## Appendix: Fock-space traces and the canonical recursion on two sites

### General statement

Let $h$ be a Hermitian one-particle Hamiltonian on a space of finite dimension $d$, let $\beta=1/k_\mathrm{B}T$, and let $A=e^{-\beta h}$ with eigenvalues $a_1,\dots,a_d>0$. The operator $\Gamma(A)$ acts as $A^{\otimes N}$ on the $N$-particle subspace, which is symmetric for bosons ($\zeta=+1$) and antisymmetric for fermions ($\zeta=-1$), and as 1 on the vacuum. For particles without interaction, $\Gamma(A)=e^{-\beta H}$, where $H$ is the sum of the one-particle Hamiltonians. The canonical partition function $Z_N(\beta)$ is the trace of $\Gamma(A)$ over the $N$-particle subspace, with $Z_0=1$.

In the eigenbasis of $h$, the occupation state $|n_1,\dots,n_d\rangle$ is an eigenstate of $z^{\hat N}\Gamma(A)$ with eigenvalue $\prod_j (za_j)^{n_j}$. Each $n_j$ runs over 0 and 1 for fermions and over all non-negative integers for bosons, so the trace factorises:

$$
\Xi(z)=\mathrm{Tr}\,z^{\hat N}\Gamma(A)=\sum_{N\ge 0} z^N Z_N(\beta)=
\begin{cases}\det(1+zA) & \text{fermions,}\\[2pt] 1/\det(1-zA) & \text{bosons.}\end{cases}
$$

The boson sum converges for $|z|\max_j a_j<1$. In this disc both cases read $\Xi=\det(1-\zeta zA)^{-\zeta}$, and the logarithm expands as

$$
\ln\Xi(z)=-\zeta\,\mathrm{Tr}\ln(1-\zeta zA)=\sum_{k\ge1}\zeta^{k+1}\frac{z^k}{k}\,\mathrm{Tr}A^k ,\qquad \mathrm{Tr}A^k=Z_1(k\beta).
$$

Applying $z\,d/dz$ gives $z\,\Xi'(z)=\Xi(z)\sum_{k\ge1}\zeta^{k+1}z^kZ_1(k\beta)$. Equating the coefficients of $z^N$ yields, for $N\ge1$,

$$
Z_N(\beta)=\frac1N\sum_{k=1}^{N}\zeta^{k+1}Z_1(k\beta)\,Z_{N-k}(\beta).
$$

### Two-site model

Take two donor sites in a doped semiconductor, with one orbital per site, equal site energies set to zero, and no interaction between electrons. All spins are first taken to be parallel, so that spin drops out. With hopping energy $t>0$ and $x=\beta t$,

$$
h=-t\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad
A=\begin{pmatrix}\cosh x&\sinh x\\ \sinh x&\cosh x\end{pmatrix}.
$$

The levels are $-t$ (bonding) and $+t$ (antibonding). Hence $Z_1(k\beta)=2\cosh kx$ and $\det A=1$, and the determinants are

$$
\det(1\pm zA)=1\pm2z\cosh x+z^2 .
$$

**Fermions.** The coefficients of $\det(1+zA)$ are $Z_0=1$, $Z_1=2\cosh x$, $Z_2=1$, and $Z_N=0$ for $N\ge3$. The recursion gives the same values. For $N=2$,

$$
Z_2=\tfrac12\left[4\cosh^2x-2\cosh2x\right]=1 .
$$

For $N\ge3$, assume that $Z_M=0$ for $3\le M<N$. The terms $k=N,\,N-1,\,N-2$ remain, and

$$
NZ_N=(-1)^{N+1}\left[2\cosh Nx-4\cosh x\cosh (N-1)x+2\cosh (N-2)x\right]=0,
$$

because $2\cosh x\cosh(N-1)x=\cosh Nx+\cosh(N-2)x$. The Pauli principle thus appears as a cancellation between one-particle traces.

**Bosons.** For spinless bosons with the same $h$, a state with $n$ particles in the upper level has energy $(2n-N)t$. Summing the Boltzmann factors gives

$$
Z_N=\sum_{n=0}^{N}e^{(N-2n)x}=\frac{\sinh (N+1)x}{\sinh x}.
$$

Inserting this form into the right-hand side of the recursion gives

$$
\frac1N\sum_{k=1}^{N}\frac{2\cosh kx\,\sinh (N+1-k)x}{\sinh x}
=\frac1N\sum_{k=1}^{N}\frac{\sinh (N+1)x+\sinh (N+1-2k)x}{\sinh x}.
$$

The second terms cancel in pairs under $k\to N+1-k$, and the first terms add up to $Z_N$.

### Numbers

At $T=10$ K and an assumed hopping energy $t=1$ meV, $x=1.160$. For two particles the recursion reads

$$
Z_2=\tfrac12\left[12.283+\zeta\,10.283\right],
$$

which is 1 for fermions and 11.283 for bosons. The difference between the two results is $Z_1(2\beta)$.

| $N$ | Fermions | Bosons, closed form | Bosons, recursion |
|---|---|---|---|
| 0 | 1 | 1 | 1 |
| 1 | 3.505 | 3.505 | 3.505 |
| 2 | 1 | 11.283 | 11.283 |
| 3 | 0 | 36.039 | 36.039 |

### Both spin projections

If both spin projections are allowed and $h$ does not depend on spin, $A$ is replaced by $A\otimes 1_2$, where $1_2$ is the unit matrix in spin space. The determinant is then squared:

$$
\Xi(z)=(1+2z\cosh x+z^2)^2 .
$$

Its $z^2$ coefficient is $Z_2=4\cosh^2x+2$. The recursion with $Z_1(k\beta)=4\cosh kx$ agrees:

$$
Z_2=\tfrac12\left[16\cosh^2x-4\cosh2x\right]=4\cosh^2x+2 .
$$

One two-electron state has both electrons in the bonding level, with energy $-2t$. Its canonical probability is

$$
P=\frac{e^{2x}}{4\cosh^2x+2},
$$

which equals 0.713 for the model parameters above.

The larger the hopping energy, the higher the temperature up to which both electrons are likely to be found in the bonding level, as the plot of $P$ against $T$ shows for $t=0.5$, 1 and 2 meV. All three curves start close to 1 and fall towards 1/6, the value for six equally probable two-electron states.

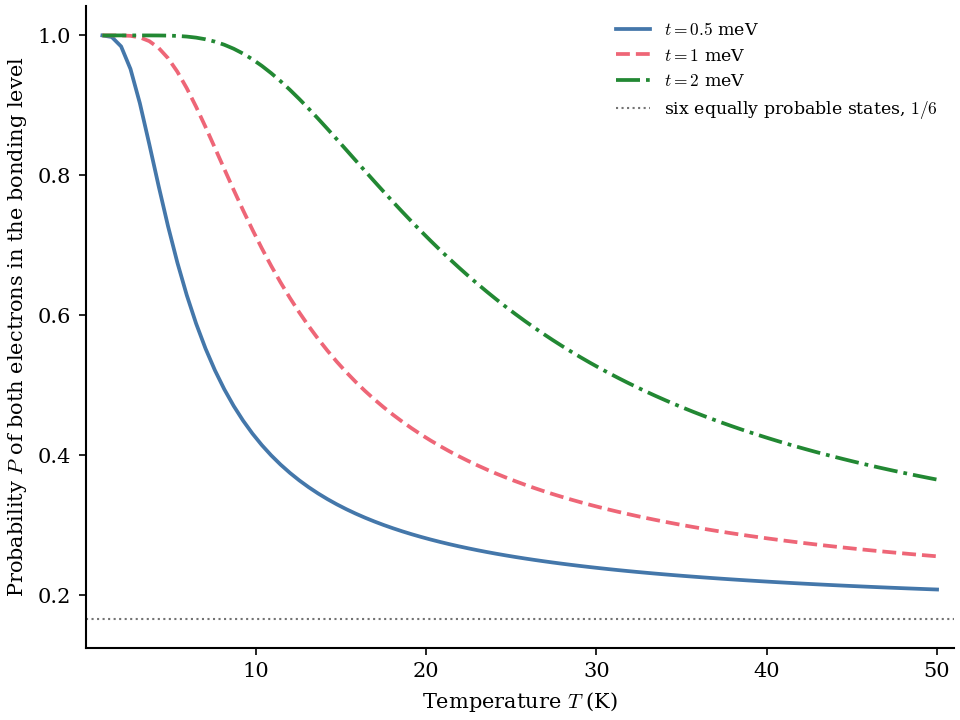

